# Depletion of the wall around a cylindrical macropore

A pore of radius $r$ at band bending $V$ depletes n-type silicon out to a radius $R$. The first attempt below to turn $R$ into a condition on an array of pores is **wrong**: it sets the wall thickness, instead of the pitch, equal to $2R$.

## Notes on the premises

**At "pore" and "pitch".** The pores are long, straight, parallel cylinders on a regular lattice, and we consider a cross-section far from their ends. The coordinate $\rho$ is the distance from a pore axis. The pitch $a>2r$ is the distance between the axes of nearest neighbours. The wall is thinnest on the line joining these axes, where its thickness is

$$w=a-2r .$$

**At "band bending".** Let $\phi$ be the electrostatic potential and $\phi_n$ its value in neutral silicon. The local band bending is $u=\phi_n-\phi\ge 0$, so the electric field is $\mathbf E=\nabla u$. Every pore surface has $u=V$. Thus $V$ is the potential drop within the silicon, and drops in the electrolyte and its double layer are not part of it.

**At "depletes".** The donors are uniform, of density $N$, and fully ionised. We use the abrupt depletion approximation and leave out the charge of holes. With $q$ the elementary charge and $\varepsilon$ the permittivity, Poisson's equation is $\nabla^2u=qN/\varepsilon$ where $u>0$. Where $u=0$ the silicon is neutral and free of field. Both $u$ and its gradient are continuous at the depletion edge. We call a wall *closed* when no neutral segment of finite length remains on the line joining the two axes.

**At the numbers.** The setting has $N=$ 10¹⁷ cm⁻³ and $r=$ 100 nm. The relative permittivity $\varepsilon/\varepsilon_0$ is 11.7 (compiled static value for Si at 300 K, Ioffe Institute). The band bending is an assumed parameter, $V=$ 0.5 V, and the numerical results belong to the model with this value.

## The wrong attempt

**Step 1: the field of one pore.** Apply Gauss's law to the ring between $\rho$ and $R$. Per unit length it holds the charge $qN\pi(R^2-\rho^2)$. No flux crosses its outer boundary, and the flux leaving through its inner boundary is $-2\pi\rho E_\rho$. Hence

$$E_\rho=-\frac{qN}{2\varepsilon}\,\frac{R^2-\rho^2}{\rho},\qquad r\le\rho\le R. \tag{1}$$

**Step 2: the band bending.** Integrating $du/d\rho=E_\rho$ inward from $u(R)=0$ gives

$$u(\rho)=\frac{qN}{4\varepsilon}\left[2R^2\ln\frac R\rho-R^2+\rho^2\right],\qquad r\le\rho\le R, \tag{2}$$

and at the pore surface

$$V=\frac{qN}{4\varepsilon}\left[2R^2\ln\frac Rr-R^2+r^2\right]. \tag{3}$$

**Step 3: the depletion radius.** Put $x=R/r$ and $V_0=qNr^2/(4\varepsilon)$. Equation (3) becomes

$$\frac{V}{V_0}=f(x),\qquad f(x)=2x^2\ln x-x^2+1. \tag{4}$$

Since $f(1)=0$ and $f'(x)=4x\ln x>0$ for $x>1$, and $f$ grows without bound, each positive $V$ has one root with $x>1$. Here $V_0=$ 0.387 V, the root is $x=$ 1.73, and $R=$ 173 nm.

**Step 4 (wrong): the wall.** "Each of the two pores depletes a distance $R$, and the wall is attacked from both sides. The thickest wall that closes is therefore $w=2R$."

**Step 5 (wrong answer).** "Walls up to 346 nm thick are closed. Adding the pore diameter, the largest pitch is $a_{\mathrm{wrong}}=2R+2r=$ 546 nm."

## The symptom

**Switch off the band bending.** As $V\to0$, equation (4) gives $R\to r$, and the depleted charge $qN\pi(R^2-r^2)$ per unit length vanishes. Step 4 nevertheless gives $w\to2r$. It claims that a wall of 200 nm is depleted by zero band bending, with no space charge in it. This contradiction needs no numerical solution.

**Compare with a flat surface.** Call the depth of the depleted shell $d=R-r$. At a flat surface the field falls linearly to zero across the layer, so the depth $d_p$ obeys $V=qNd_p^2/(2\varepsilon)$. Here

$$d_p=\sqrt{\frac{2\varepsilon V}{qN}}$$

is 80.4 nm. To compare the two depths, write the magnitude of (1) as

$$|E_\rho|=\frac{qN}{\varepsilon}(R-\rho)\,\frac{R+\rho}{2\rho}.$$

Inside the shell the last factor lies between $1$ and $1+d/(2r)$. Integration over the shell then gives $d^2<d_p^2<d^2[1+d/(2r)]$. Using $d<d_p$ in the bracket,

$$\frac{d_p}{\sqrt{1+d_p/(2r)}}<d<d_p. \tag{5}$$

A pore therefore depletes less deeply than a flat surface at the same band bending. Two shells that just touch span less than $2d_p=$ 161 nm of silicon, whereas Step 5 has them span 346 nm.

**Let the pore become wide.** For $r\to\infty$ at fixed $V$, both bounds in (5) tend to $d_p$. The wall becomes a flat slab, which closes at the thickness $2d_p$. The wrong thickness $2R=2r+2d$ diverges instead.

## The faulty line

**At Step 4, "depletes a distance $R$".** The radius $R$ is measured from the pore axis. Its first part, of length $r$, lies in the pore and contains no silicon. Each pore contributes the depth $R-r$ to the wall, which here is 73.1 nm. Step 4 compares a length measured between axes, $2R$, with a length measured between surfaces, $w$. It thereby counts two pore radii as depleted silicon.

**At Steps 1 to 3.** These stand. Equation (2) satisfies

$$\frac1\rho\frac{d}{d\rho}\left(\rho\frac{du}{d\rho}\right)=\frac{qN}{\varepsilon},\qquad u(R)=0,\qquad u'(R)=0 .$$

Substituting $R$ back into (3) returns the assumed $V$. That check cannot reveal the error, because (3) contains neither $a$ nor $w$.

**At the range of equation (2).** At the wrong pitch the middle of the wall lies at $\rho=R+r$, outside the shell. The right side of (2) has a minimum of zero at $\rho=R$ and is positive on both sides of it. Inserting $\rho=R+r$ gives 0.669 V, which looks like a depleted midpoint and even exceeds $V$. This number has no meaning for the pore, since (2) was derived for $\rho\le R$. Beyond $R$ the single-pore solution is $u=0$.

## The mended derivation

**At "neighbouring pores".** Equation (2) describes an isolated pore. The position of the depletion edge depends on the solution, so overlapping single-pore solutions cannot simply be added. A comparison argument carries the result over to the array.

Let $u_1$ be the solution (2) for one pore, continued by zero beyond $R$, and let $u$ be the solution for the array. Suppose that $u_1>u$ in some region $D$ of the silicon.

1. In $D$ we have $u_1>0$, so $D$ is bounded and $\nabla^2u_1=qN/\varepsilon$ there.
2. The space charge of the array nowhere exceeds $qN$, so $\nabla^2(u_1-u)\ge0$ in $D$.
3. On every pore surface $u=V\ge u_1$. By continuity, $u_1-u$ therefore vanishes on the whole boundary of $D$.

By the maximum principle, a function with non-negative Laplacian in a bounded region does not exceed its largest boundary value. Hence $u_1-u\le0$ in $D$, contrary to the supposition. So $u\ge u_1$ throughout: **silicon that one pore would deplete alone stays depleted in the array.** The same argument, applied to two periodic solutions in one lattice cell, shows that the array solution is unique.

**At $a\ge2R$.** The shells do not overlap. Equation (2) inside each shell, with $u=0$ between them, meets Poisson's equation and all boundary conditions, and so it is the solution. Along the line joining two axes, the silicon is depleted from $r$ to $R$ and from $a-R$ to $a-r$. Between these parts lies a neutral segment of length

$$g=a-2R=w-2(R-r). \tag{6}$$

**At $a<2R$.** Every point of the wall on that line is closer than $R$ to one of the two axes. There $u\ge u_1>0$, so the whole segment is depleted.

**The result.** Together the two cases show that the thinnest part of the wall is closed if and only if

$$\boxed{\,a\le2R\quad\Longleftrightarrow\quad w\le2(R-r)\,} \tag{7}$$

with $R$ given by (3). The limiting thickness $2d$ tends to zero as $V\to0$ and to $2d_p$ as $r\to\infty$, and by (5) it stays below $2d_p$. All three symptoms are gone.

The wrong limiting thickness $2R$ is compared with the mended $2(R-r)$ and the flat-slab value $2d_p$ as the band bending varies, at fixed $N=$ 10¹⁷ cm⁻³ and $r=$ 100 nm. The mended curve starts from zero and stays below that of the flat slab. The wrong curve lies one pore diameter, 200 nm, above the mended one at every $V$, so it claims a closed wall of that thickness even as $V\to0$.

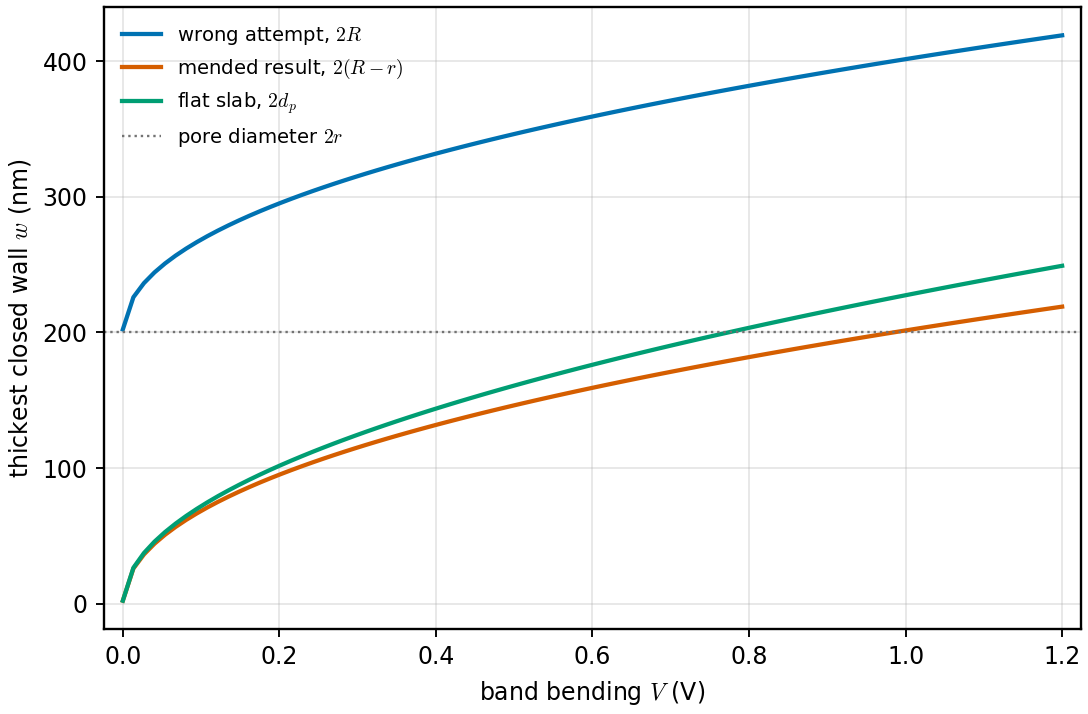

**At a given pitch.** Because $R$ increases with $V$, condition (7) can be written $V\ge V_c(a)$. Setting $R=a/2$ in (3) gives

$$V_c(a)=\frac{qN}{4\varepsilon}\left[\frac{a^2}{2}\ln\frac{a}{2r}-\frac{a^2}{4}+r^2\right]. \tag{8}$$

**At "thinnest part".** A closed wall does not imply that all the silicon is depleted. On a square lattice with $a\ge2R$, the neutral fraction of the silicon cross-section is

$$\eta=\frac{a^2-\pi R^2}{a^2-\pi r^2}, \tag{9}$$

which is still positive at $a=2R$. Neutral columns remain around the points midway between four pores, at the distance $a/\sqrt2$ from their axes. By the comparison argument, $a\le\sqrt2R$ is sufficient to remove them. In the setting this means a pitch of at most 245 nm.

**At "protection from holes".** A hole has the potential energy $-qu$ relative to neutral silicon, and the field (1) points toward the pore. A hole that enters a shell is thus driven to the pore surface, and the depleted wall is no energy barrier to it. What (7) removes is the field-free strip in which a hole could pass between two neighbouring pores without being pulled to either. Protection of the wall requires in addition that holes be collected, for example at the pore tips, before they get between the pores. That is a premise about hole transport, separate from (7).

## The size of the error

**In the setting.** The table compares the two designs at the assumed band bending of 0.5 V.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Largest pitch said to close the wall (nm) | 546 | 346 |
| Wall thickness at that pitch (nm) | 346 | 146 |
| Neutral segment actually left, from (6) (nm) | 200 | 0 |
| Band bending needed to close that wall, from (8) (V) | 3.30 | 0.500 |
| Neutral fraction on a square lattice, from (9) | 0.765 | 0.291 |

The attempt overstates both pitch and wall thickness by one pore diameter, $2r$, whatever the doping and the band bending. It declares closed every wall with $2R<a\le2R+2r$, and each of these has a neutral core. At its limiting pitch the core takes up 57.8 % of the wall thickness. Within the same premises, closing that wall needs 6.6 times the assumed band bending.

**In relative terms.** Dividing the excess $2r$ by the correct limits gives

$$\frac{\Delta a}{a}=\frac rR,\qquad \frac{\Delta w}{w}=\frac{r}{R-r}.$$

Both ratios fall as $V$ rises, as the next table shows with two further assumed band bendings.

| $V$ (V) | $R$ (nm) | Pitch too large by (%) | Wall too thick by (%) |
|---|---|---|---|
| 0.2 | 148 | 67.8 | 210 |
| 0.5 | 173 | 57.8 | 137 |
| 0.8 | 191 | 52.4 | 110 |

The claimed wall is more than twice the correct one whenever $R<2r$. By (4) this is the range $V<(8\ln2-3)V_0$, which here means band bendings below 0.984 V. At the assumed 0.5 V the attempt gives a wall 2.37 times as thick as the thickest one that closes.